# Zero-skew merging: the slow-edge assumption

Two clock subtrees with Elmore delays $t_1, t_2$ and total capacitances $C_1, C_2$ are joined by a wire of length $L$, with resistance $r$ and capacitance $c$ per unit length. The clock is fed in at a tap on this wire. The Elmore delays from the tap to the two sets of sinks are equal when the tap lies at the fraction

$$x_0=\frac{t_2-t_1+rL\,(C_2+cL/2)}{rL\,(C_1+C_2+cL)} \tag{1}$$

of the length, counted from subtree 1. If $x_0$ falls outside the interval from 0 to 1, the wire must be lengthened.

Going from equal Elmore delays to equal switching times takes an assumption: **the clock edge is slow enough that each branch passes it on shifted in time and unchanged in shape.** This page locates that assumption in the derivation, derives the first correction without it, and evaluates the correction for a model of a global clock wire.

## Circuit and conventions

- The circuit is linear. The wire is uniform, has no leakage and is not coupled to other signals. Besides $r$ and $c$ it has an inductance $l$ per unit length, and all three are independent of frequency.
- Branch $i$ is the piece of wire from the tap to subtree $i$, together with that subtree. The wire lengths are $y_1=xL$ and $y_2=(1-x)L$.
- Signals vary as $e^{st}$, and $\mathrm j$ is the imaginary unit. Subtree $i$ has the voltage transfer function $H_i(s)=1-t_is+O(s^2)$ from its root to a sink, and the input admittance $Y_i(s)=C_is+O(s^2)$. These expansions define $t_i$ and $C_i$.
- The tap voltage $v(t)$ is prescribed. It is periodic, with fundamental angular frequency $\omega$ and a finite number of harmonics, and the circuit is in its periodic steady state. Changing $\omega$ stretches the waveform in time at fixed shape, so the $n$th derivative of $v$ is of order $\omega^n$.
- The delay $\tau_i$ runs from the moment the tap crosses a threshold voltage to the moment the sink crosses the same threshold on the same edge. The skew is $S=\tau_1-\tau_2$, positive when subtree 1 switches later.
- The symbol $\Delta$ means the value for branch 1 minus the value for branch 2.

## The transfer function of a branch

Measure the distance $\xi$ from the root of the subtree towards the tap, and let the current $I$ flow towards the subtree. The line equations and the condition at the root are

$$\frac{dV}{d\xi}=(r+sl)\,I,\qquad \frac{dI}{d\xi}=sc\,V,\qquad I(0)=Y_i\,V(0).$$

With $\gamma^2=(r+sl)\,sc$ their solution is

$$V(\xi)=V(0)\left[\cosh\gamma\xi+(r+sl)\,Y_i\,\frac{\sinh\gamma\xi}{\gamma}\right].$$

Three times describe the wire and its load:

$$a_i=rc\,y_i^2,\qquad b_i=r\,y_iC_i,\qquad \lambda=l/r .$$

The sink voltage is $H_iV(0)$ and the tap voltage is $V(y_i)$. The ratio of tap voltage to sink voltage is therefore

$$D_i(s)=\frac{1}{H_i}\left[\cosh\theta_i+r y_i(1+\lambda s)\,Y_i\,\frac{\sinh\theta_i}{\theta_i}\right],\qquad \theta_i^2=a_is\,(1+\lambda s). \tag{2}$$

The bracket is even in $\theta_i$, so it is a power series in $s$, and $D_i(0)=1$. We drop the branch index where one branch is meant and expand the logarithm:

$$\ln D(s)=\kappa_1s-\frac{\kappa_2}{2}s^2+\frac{\kappa_3}{6}s^3+O(s^4). \tag{3}$$

The coefficients $\kappa_n$ are the cumulants of the impulse response of the branch, and $\kappa_n$ has the dimension of time to the power $n$. The first one equals $-d(1/D)/ds$ at $s=0$. This is the first moment of the impulse response, which is the definition of the Elmore delay.

## Where the assumption enters

To first order in $s$, equation (2) gives

$$\kappa_1=t_i+\frac{a_i}{2}+b_i=t_i+ry_i\left(C_i+\frac{cy_i}{2}\right). \tag{4}$$

Insert $y_1=xL$ and $y_2=(1-x)L$ and subtract. The terms in $x^2$ cancel, because $x^2-(1-x)^2=2x-1$, and what remains is

$$\Delta\kappa_1=K\,(x-x_0),\qquad K=rL\,(C_1+C_2+cL), \tag{5}$$

with $x_0$ as in (1). The time $K$ is the change of the Elmore skew per unit of $x$.

If $x_0>1$, then $t_2-t_1>rL(C_1+cL/2)$, and branch 1 has the smaller Elmore delay for every tap on the wire. We then put the tap at the root of subtree 2 and give the wire to subtree 1 a length $L'>L$ that satisfies $rL'(C_1+cL'/2)=t_2-t_1$. The positive root is

$$L'=\frac{\sqrt{(rC_1)^2+2rc\,(t_2-t_1)}-rC_1}{rc}. \tag{6}$$

For $x_0<0$ the indices 1 and 2 change places.

Up to here nothing has been assumed about the speed of the clock. The assumption enters when $\Delta\kappa_1=0$ is read as $S=0$. By (3), the transfer function from tap to sink is a product of two factors:

$$\frac{1}{D(s)}=e^{-\kappa_1s}\,\exp\left(\frac{\kappa_2}{2}s^2-\frac{\kappa_3}{6}s^3+\dots\right). \tag{7}$$

The first factor is a pure delay by $\kappa_1$. The second changes the shape of the waveform, and it tends to 1 as $s\to0$. The slow-edge assumption replaces it by 1 at every harmonic of the clock, which makes $\tau=\kappa_1$ for any threshold.

The inductance does not appear in (4). Equation (1) thus holds for an inductive wire too in the slow-edge limit, and the whole effect of $l$ sits in the factor that the assumption discards.

## Dropping the assumption

### The shift of a threshold crossing

Expand the second factor of (7) as $1+\kappa_2s^2/2-\kappa_3s^3/6+O(s^4)$. On each harmonic, multiplication by $s$ is differentiation in time. The sink voltage $u$ therefore obeys

$$u(t+\kappa_1)=v(t)+\frac{\kappa_2}{2}\,v''(t)-\frac{\kappa_3}{6}\,v'''(t)+O(\omega^4).$$

Let the tap cross the threshold at $t_*$, with $v'(t_*)\neq0$, and let the sink cross it at $t_*+\kappa_1+\varepsilon$. Set the right-hand side at $t=t_*+\varepsilon$ equal to $v(t_*)$ and expand in $\varepsilon$:

$$\varepsilon\,v'+\frac{\kappa_2}{2}\,v''-\frac{\kappa_3}{6}\,v'''=O(\omega^4),$$

with all derivatives taken at $t_*$. The first two terms show that $\varepsilon$ is of order $\omega$. The omitted terms $\varepsilon^2v''/2$ and $\kappa_2\varepsilon v'''/2$ are then of order $\omega^4$, as the right-hand side states. Division by $v'$ gives the delay:

$$\tau=\kappa_1-\frac{\kappa_2}{2}\,\frac{v''}{v'}+\frac{\kappa_3}{6}\,\frac{v'''}{v'}+O(\omega^3). \tag{8}$$

Our main case is an edge that is antisymmetric about its threshold crossing, meaning that $v(t_*+t)-v(t_*)$ is odd in $t$. All even derivatives vanish at $t_*$, so the $\kappa_2$ term drops out. Now $\varepsilon$ is of order $\omega^2$, and the terms left over before the division are of order $\omega^5$. Hence

$$\tau=\kappa_1-\frac{\Omega^2}{6}\,\kappa_3+O(\omega^4),\qquad \Omega^2\equiv-\frac{v'''(t_*)}{v'(t_*)}. \tag{9}$$

At this order the waveform enters through the single quantity $\Omega^2$. For a sinusoid with its threshold at mid-swing, $\Omega=\omega$.

### The corrected merging point

Subtracting (9) for the two branches and using (5) gives $S=K(x-x_0)-\Omega^2\Delta\kappa_3/6$. A tap placed by (1) leaves the skew

$$S_0=-\frac{\Omega^2}{6}\,\Delta\kappa_3 , \tag{10}$$

and the skew vanishes at $x_0+\delta x$, where

$$\boxed{\;\delta x=-\frac{S_0}{K}=\frac{\Omega^2\,\Delta\kappa_3}{6\,rL\,(C_1+C_2+cL)}\;} \tag{11}$$

Both expressions have remainders of order $\omega^4$. The cumulants may be evaluated at $x_0$, since moving the tap by $\delta x$ changes $\Omega^2\Delta\kappa_3$ at order $\omega^4$. The test for lengthening now applies to $x_0+\delta x$.

For a lengthened wire the free variable is $L'$. By (4), the Elmore delay of branch 1 grows with its length at the rate $r(C_1+cL')$. The same argument then gives the change of length

$$\delta L'=\frac{\Omega^2\,\Delta\kappa_3}{6\,r\,(C_1+cL')}, \tag{12}$$

with the cumulants evaluated at $y_1=L'$ and $y_2=0$.

### The higher cumulants

Through (2), $\kappa_3$ depends on $H_i$ and $Y_i$ up to order $s^3$, so the pair $t_i, C_i$ does not fix it for a general subtree. We model each subtree as a resistance $t_i/C_i$ in series with the capacitance $C_i$, with the sink at the node between them. Then $H_i=1/(1+t_is)$ and $Y_i=C_is/(1+t_is)$, and (2) becomes

$$D_i=(1+t_is)\cosh\theta_i+b_is\,(1+\lambda s)\,\frac{\sinh\theta_i}{\theta_i}. \tag{13}$$

Write $D=1+d_1s+d_2s^2+d_3s^3+\dots$ and insert the series of $\cosh\theta$ and $\sinh\theta/\theta$. With the index dropped from $a$ and $b$, the coefficients are $d_1=t_i+a/2+b$ and

$$d_2=\frac{a^2}{24}+\frac{ab}{6}+\frac{at_i}{2}+\lambda\left(\frac a2+b\right),$$

$$d_3=\frac{a^3}{720}+\frac{a^2b}{120}+\frac{a^2t_i}{24}+\lambda\left(\frac{a^2}{12}+\frac{ab}{3}+\frac{at_i}{2}\right).$$

Comparing the logarithm of this series with (3) gives $\kappa_2=d_1^2-2d_2$ and $\kappa_3=2d_1^3-6d_1d_2+6d_3$. After collecting terms,

$$\kappa_2=(t_i+b)^2+\frac{2ab}{3}+\frac{a^2}{6}-\lambda\,(a+2b), \tag{14}$$

$$\kappa_3=P-\lambda G, \tag{15}$$

where

$$P=2(t_i+b)^3+2ab\,(t_i+b)+\frac{4a^2b}{5}+\frac{2a^3}{15},\qquad G=a^2+4ab+6b\,(t_i+b).$$

Here $P$ is the third cumulant without inductance. Since $G\ge0$, inductance lowers $\kappa_3$, and by (9) it adds to the delay when $\Omega^2>0$.

Two limits show why equal Elmore delays leave a skew. A subtree with no wire ($a=b=0$) has $P=2\kappa_1^3$ and $G=0$. A wire with no subtree ($t_i=b=0$) has $P=\tfrac{16}{15}\kappa_1^3$ and $G=4\kappa_1^2$. At equal $\kappa_1$ the bare wire has the smaller $\kappa_3$ on both counts, so for $\Omega^2>0$ it switches later.

For two identical subtrees, (1) gives $x_0=1/2$. Then $D_1=D_2$, and the skew is zero at every frequency. The correction is thus a property of unequal merges.

## Size of the correction for a global clock wire

We take a model metal line to stand for a copper global clock wire in a 28 nm processor. All parameters in the following table are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Resistance per length $r$ | 20 Ω/mm |
| Capacitance per length $c$ | 0.2 pF/mm |
| Inductance per length $l$ | 0.4 nH/mm |
| Wire length $L$ | 3 mm |
| Subtree 1: $t_1$, $C_1$ | 10 ps, 0.2 pF |
| Subtree 2: $t_2$, $C_2$ | 25 ps, 0.4 pF |

These values give $\lambda$ = 20 ps, $K$ = 72 ps and $x_0$ = 0.792. With the tap at $x_0$, equations (4), (14) and (15) give the following.

| Quantity | Branch 1 | Branch 2 |
|---|---|---|
| $y$ (mm) | 2.375 | 0.625 |
| $a$ (ps) | 22.6 | 1.56 |
| $b$ (ps) | 9.50 | 5 |
| $\kappa_1$ (ps) | 30.8 | 30.8 |
| $\kappa_2$ (ps²) | −223 | 674 |
| $P$ (ps³) | 2.86 × 10⁴ | 5.45 × 10⁴ |
| $\lambda G$ (ps³) | 4.96 × 10⁴ | 1.87 × 10⁴ |
| $\kappa_3$ (ps³) | −2.10 × 10⁴ | 3.58 × 10⁴ |

The Elmore delays agree and the higher cumulants differ. The wire supplies 68% of the Elmore delay in branch 1 and 19% in branch 2.

### Sinusoidal clock, threshold at mid-swing

Take a clock frequency $f=\omega/2\pi$ of 2 GHz. Equation (10) gives $S_0$ = 1.49 ps, which is 4.9% of the Elmore delay. Subtree 1, at the end of the longer piece of wire, switches later. By (11), $\delta x$ = −0.0208, so the tap has to move 62.3 µm towards subtree 1.

Equation (15) splits the skew into two parts. The term $-\Omega^2\Delta P/6$ contributes 0.681 ps, and the inductive term $\Omega^2\lambda\,\Delta G/6$ contributes 0.813 ps. In this model the inductance, which is absent from (1), supplies more than half of the correction.

For a sinusoid the expansion can be checked against the full transfer function. The input $v=\sin\omega t$ produces the sink voltage $\sin(\omega t-\arg D)/|D|$, so the mid-swing delay is

$$\tau=\frac{\arg D(\mathrm j\omega)}{\omega}, \tag{16}$$

with the phase continued from zero at $\omega=0$. In the next table, the "full" skew comes from (13) and (16) at $x_0$. The "full" tap shift comes from solving $\tau_1=\tau_2$ numerically for $x$.

| $f$ (GHz) | $\omega\kappa_1$ | Skew by (10) (ps) | Full skew (ps) | Ratio | $L\,\delta x$ by (11) (µm) | Full shift (µm) |
|---|---|---|---|---|---|---|
| 0.5 | 0.0967 | 0.0934 | 0.0931 | 1.003 | −3.89 | −3.88 |
| 1 | 0.193 | 0.374 | 0.370 | 1.011 | −15.6 | −15.4 |
| 2 | 0.387 | 1.49 | 1.43 | 1.043 | −62.3 | −59.0 |
| 4 | 0.774 | 5.98 | 5.11 | 1.169 | −249 | −204 |

From the first row to the second, the excess of the ratio over 1 grows by a factor of 4.0. This is the scaling of a remainder of order $\omega^4$ beside a leading term of order $\omega^2$. At 2 GHz, moving the tap by the amount (11) changes the full skew from 1.43 ps to −0.079 ps, less than a tenth of the original in magnitude.

The clock frequency $f$ runs up to 4 GHz in the figure, which shows the skew of the sinusoid at mid-swing with the tap held at $x_0$ = 0.792 and the wire and subtrees as assumed above. The full skew vanishes in the slow-edge limit and at first follows the $f^2$ law of (10), which overestimates it by 4.3% at 2 GHz and by 17% at 4 GHz. The lowest curve is the term $-\Omega^2\Delta P/6$ alone, so its distance from the curve of (10) is the contribution of the inductance.

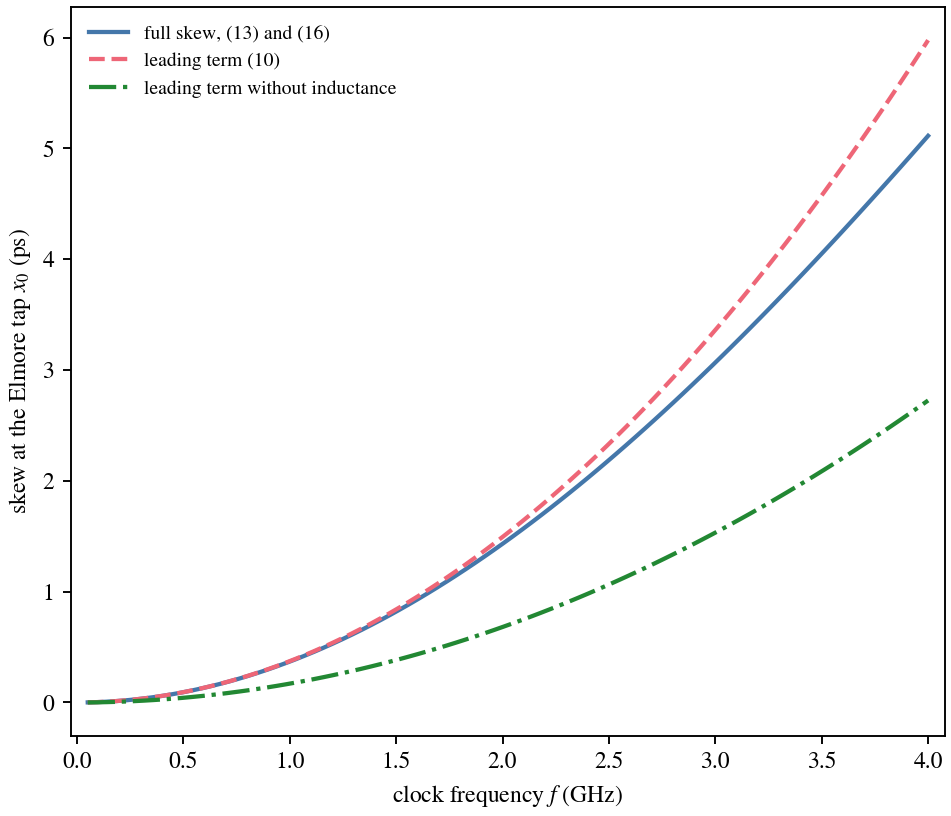

### A steeper edge at the same frequency

Add a third harmonic, so that $v=\sin\omega t+\tfrac19\sin3\omega t$. Its derivative is $v'=\tfrac43\,\omega\cos^3\omega t$, which makes the edges monotonic and the tops flat. The edge is antisymmetric about $t=0$, and there $\Omega^2=3\omega^2$.

Equation (10) then gives three times the skew of the sinusoid, or 4.48 ps at 2 GHz. Passing each harmonic through (13) and finding the zero crossings at the two sinks numerically gives 3.29 ps. The leading term overestimates this value, which is itself more than twice the full skew of the sinusoid. The balance point therefore depends on the shape of the edge as well as on the frequency.

### Threshold away from mid-swing

Return to $v=\sin\omega t$ and put the threshold at $v=\eta$, with $0<\eta<1$. At the crossing, $v''/v'=\mp\omega\eta/\sqrt{1-\eta^2}$ and $v'''/v'=-\omega^2$. The upper sign belongs to the rising edge and the lower sign to the falling edge. The $\kappa_2$ term of (8) survives, and the skew at $x_0$ becomes

$$S_\pm=\pm\frac{\omega\,\eta\,\Delta\kappa_2}{2\sqrt{1-\eta^2}}-\frac{\omega^2}{6}\,\Delta\kappa_3+O(\omega^3). \tag{17}$$

The first correction is now of first order in $\omega$. For $\eta|D|<1$, solving $\sin(\omega t-\arg D)=\eta|D|$ gives the full delays for comparison:

$$\tau_\pm=\frac{\arg D\pm\left[\arcsin(\eta|D|)-\arcsin\eta\right]}{\omega}.$$

Assume $\eta$ = 0.2, a threshold at 60% of the swing. At 2 GHz, equation (17) gives 0.343 ps on the rising edge and 2.65 ps on the falling edge. The full values are 0.325 ps and 2.54 ps.

To leading order, a move of the tap adds the same amount $K\,\delta x$ to both skews. It can cancel the second term of (17) on both edges, or the whole skew on one edge. It cannot cancel the first term on both, because that term changes sign between them. With the tap balanced for the mean of the two edges, a skew of magnitude 1.15 ps remains on each at this order.

### A lengthened wire

Keep the sinusoid at 2 GHz, return to the mid-swing threshold, and assume a slower second subtree with $t_2$ = 50 ps. Equation (1) now gives $x_0$ = 1.14, and (6) asks for a wire of length $L'$ = 3.58 mm. Branch 2 has no wire, so its third cumulant is $2t_2^3$.

At this length, (10) gives a skew of 7.65 ps, and (16) gives 6.34 ps. Equation (12) shortens the wire to 3.17 mm, while the numerical solution of $\tau_1=\tau_2$ gives 3.23 mm. Both lengths exceed $L$, so a detour is still needed. The full solution needs an extra length of 0.226 mm, less than half of the 0.583 mm that the Elmore balance prescribes.

## Range of validity

Equations (1) and (6) balance the Elmore delays for a linear circuit with a uniform, uncoupled wire and any subtrees whose $H_i$ and $Y_i$ have the stated expansions. For a prescribed periodic tap voltage of fixed shape with finitely many harmonics, a common threshold and a nonzero slope at the crossing, they also balance the switching times in the limit $\omega\to0$.

Equation (8) rests on the same premises. Equations (10) to (12) are the leading terms in $\omega$ for an edge that is antisymmetric about that crossing. The cumulants (14) and (15) rest on the model of each subtree as one resistance and one capacitance, and the numbers rest on that model with the assumed parameters.